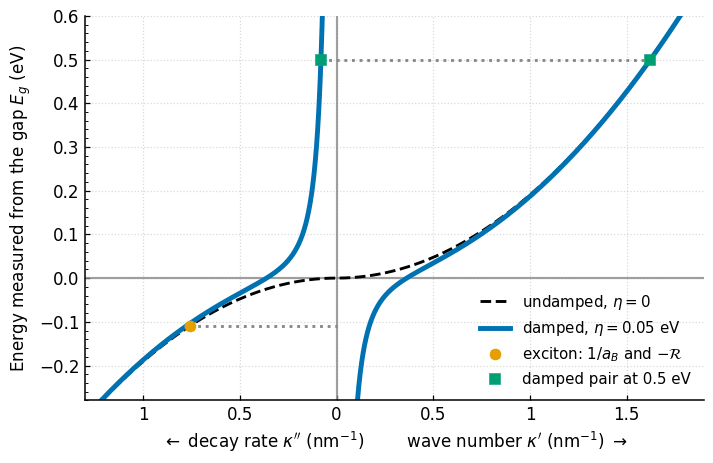

The orange dot isn't a pair with negative wave number, as you read it. The horizontal scale counts upwards in both directions from the centre: wave number $\kappa'$ to the right, spatial decay rate $\kappa''$ to the left. So the dot describes a standing, bound pair whose wave function falls off as $e^{-r/a_B}$. Its horizontal distance from the centre is $1/a_B$, and its depth below zero is the binding energy $\mathcal R$.

That makes the dot a link between an energy and a length. Both halves of the dashed curve have the same curvature, set by the reduced mass $\mu$:

$$\mathcal R=\frac{\hbar^2}{2\mu}\,\frac{1}{a_B^2}.$$

Check it by eye. The dot gives $0.11/0.76^2\approx0.19$ eV nm². Now go to wave number 1 nm⁻¹ on the right and read the height of the dashed curve. A freely moving pair gives you the same constant as the bound one.

The permittivity doesn't appear in this relation. In this model (parabolic, isotropic bands and a hydrogen-like exciton), stronger screening just slides the dot along the dashed curve towards the origin.

In the lab, the two coordinates come from different experiments. Spectroscopy gives $\mathcal R$, as the distance from the exciton line to the gap. The size comes from a weak magnetic field $B$, which raises the 1s line by $\sigma B^2$, with

$$\sigma=\frac{e^2a_B^2}{4\mu}.$$

On its own, $\sigma$ gives a radius only if you know the mass. Divide by $\mathcal R$, though, and the mass cancels:

$$a_B=\left(\frac{2\hbar^2\sigma}{e^2\mathcal R}\right)^{1/4}.$$

So two energy measurements locate the dot horizontally as well, with neither mass nor permittivity supplied. The fourth root is kind to you: a 10% error in $\sigma$ moves the radius by only about 2.5%.

Use the dashed curve for all this. The blue one includes 0.05 eV of damping, which is why it has a decay rate even above the gap, where nothing is bound.